\subsection*{Ideality factor of a Schottky contact with interface states}

\textbf{Result.} A metal, a charge-free layer (thickness $\delta$, permittivity $\varepsilon_i$) and an n-type semiconductor (permittivity $\varepsilon_s$, depletion width $W$) form a contact with
\begin{equation}
n=1+\frac{C_D+C_b}{C_i+C_a},\label{n}
\end{equation}
\begin{equation}
C_i=\frac{\varepsilon_i}{\delta},\quad C_D=\frac{\varepsilon_s}{W},\quad C_{a,b}=q^2D_{sa,sb}.
\end{equation}
$D_{sa}$ and $D_{sb}$, per area and energy, count interface states in equilibrium with the metal and with the semiconductor. Here $q>0$, and forward bias $V>0$ makes the metal positive.

\textbf{Question.} A model Pt/Al$_2$O$_3$/$\beta$-Ga$_2$O$_3$ contact has $\delta=$ 2 nm. Along its surface normal $a^*$ the relative permittivity of Ga$_2$O$_3$ is 10.2 (compiled value, Gopalan 2020). Assumed are a relative layer permittivity of 8, a donor density $N_D=$ 10¹⁷ cm$^{-3}$, a band bending $\psi=$ 0.8 V and energy-independent $D_{sa}=D_{sb}=$ 4 × 10¹² cm$^{-2}$\,eV$^{-1}$. How does $n$ respond, at the same $\psi$, if one quantity changes: (a) $\delta$ doubles, (b) $D_{sb}$ doubles, (c) $D_{sa}$ doubles, (d) $N_D$ quadruples?

\textbf{Reasoning.}
\begin{itemize}
\item[(a)] $C_i$ halves and $C_a$ stays, so $n-1$ grows by a factor between 1 and 2.
\item[(b)] $C_b$ doubles and $C_D$ stays: again a factor between 1 and 2.
\item[(c)] The denominator grows, so $n$ falls; $n-1$ keeps more than half its value.
\item[(d)] $W\propto N_D^{-1/2}$ halves and $C_D$ doubles. Since $C_D<C_b$ here, $n$ rises less than in (b).
\end{itemize}
Changes (b) and (c) add the same capacitance, and \eqref{n} gives
\begin{equation}
\frac{n_c-n_0}{n_b-n_0}=-(n_c-1),
\end{equation}
where $n_0$ is the initial value. As $n_c-1<1$ here, the fall is smaller than the rise.

\textbf{Calculation.} Initially $W=$ 95.0 nm, and $C_i$, $C_D$ and $C_a=C_b$ are 0.0354, 9.51 × 10⁻⁴ and 0.00641 F\,m$^{-2}$.

Multiplied by the same factor, $D_{sb}$ raises $n$ most, $\delta$ somewhat less and $N_D$ far less, whereas $D_{sa}$ lowers it. The plot shows $n$ against this factor, applied to one quantity at a time, with $\psi=$ 0.8 V and all other quantities held at their initial values; the points mark cases (a) to (d).

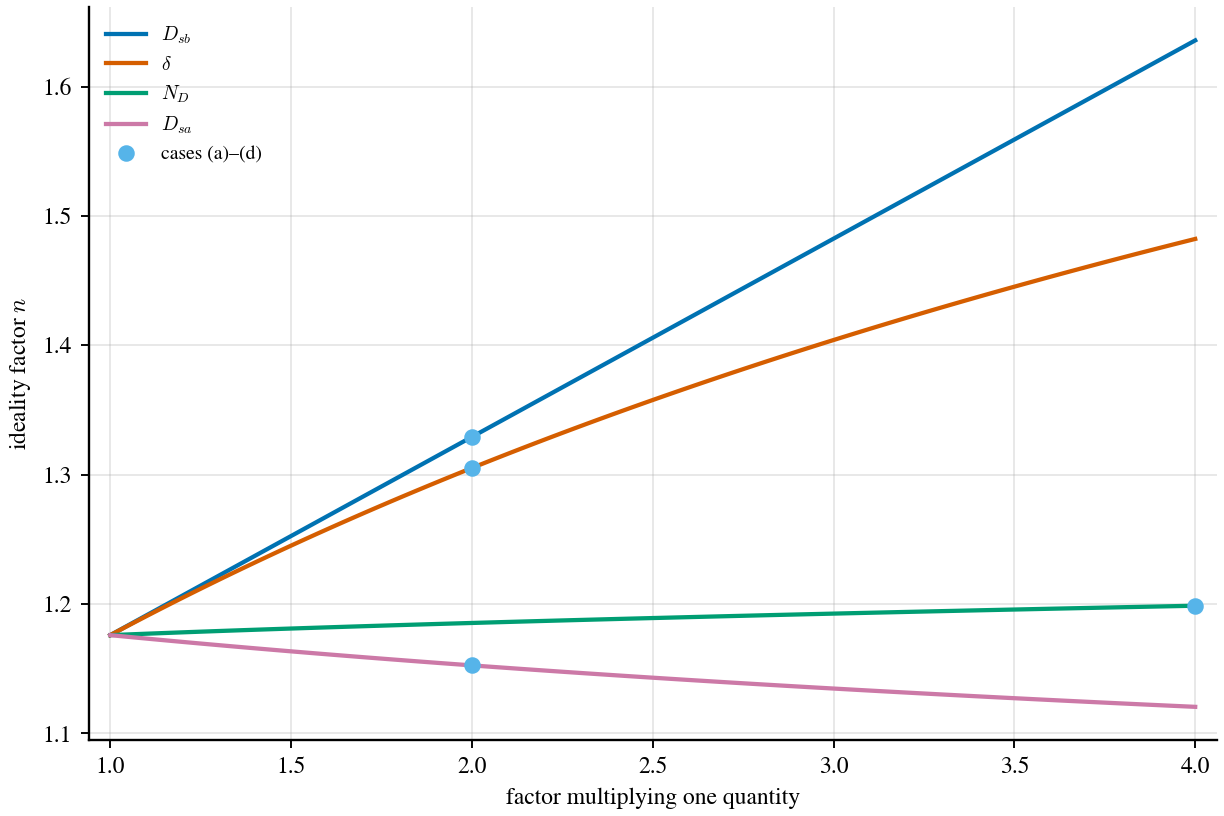

\begin{center}
\begin{tabular}{lcc}
Case & $n$ & $n-n_0$\\ \hline
initial & 1.176 & 0\\
(a) $2\delta$ & 1.305 & 0.129\\
(b) $2D_{sb}$ & 1.329 & 0.153\\
(c) $2D_{sa}$ & 1.153 & -0.023\\
(d) $4N_D$ & 1.199 & 0.023
\end{tabular}
\end{center}

\textbf{Proof.} Let the current be thermionic, with a bias-independent prefactor $K$, no image-force lowering and a flat electron quasi-Fermi level up to the semiconductor surface:
\begin{equation}
J=K e^{-q\phi_b/kT}\left(e^{qV/kT}-1\right).
\end{equation}
The ideality factor is defined by
\begin{equation}
\frac1n=\frac{kT}{q}\frac{d}{dV}\ln\frac{J}{1-e^{-qV/kT}}=1-\frac{d\phi_b}{dV}.\label{def}
\end{equation}
By Gauss's law the depletion charge $Q_D$ and the state charges $Q_a$, $Q_b$ raise the potential of the semiconductor surface above that of the metal, which lowers the barrier from its zero-field value $\phi_0$:
\begin{equation}
\phi_b=\phi_0-\frac{Q_D+Q_a+Q_b}{C_i}.\label{gauss}
\end{equation}
With uniform, ionized donors and full depletion, $\psi=\phi_b-V-\xi$, where $q\xi$ is the bulk distance from Fermi level to conduction band, and
\begin{equation}
Q_D=qN_DW=\sqrt{2q\varepsilon_sN_D\psi},\qquad \frac{dQ_D}{d\psi}=\frac{\varepsilon_s}{W}=C_D.
\end{equation}
At the surface the metal and semiconductor Fermi levels lie $q\phi_b$ and $q(\phi_b-V)$ below $E_c$. States that rise above their Fermi level lose electrons. For densities constant over the thermal width of the occupation step,
\begin{equation}
dQ_a=C_a\,d\phi_b,\qquad dQ_b=C_b\,(d\phi_b-dV).
\end{equation}
The differential of \eqref{gauss} is then
\begin{equation}
(C_i+C_a+C_D+C_b)\,d\phi_b=(C_D+C_b)\,dV,
\end{equation}
and \eqref{def} yields \eqref{n}. Solved for the semiconductor-side states,
\begin{equation}
q^2D_{sb}=(n-1)(C_i+C_a)-C_D,
\end{equation}
which, for known $C_a$, maps $n(V)$ to $D_{sb}$ at $E_c-E=q[\phi_b(V)-V]$.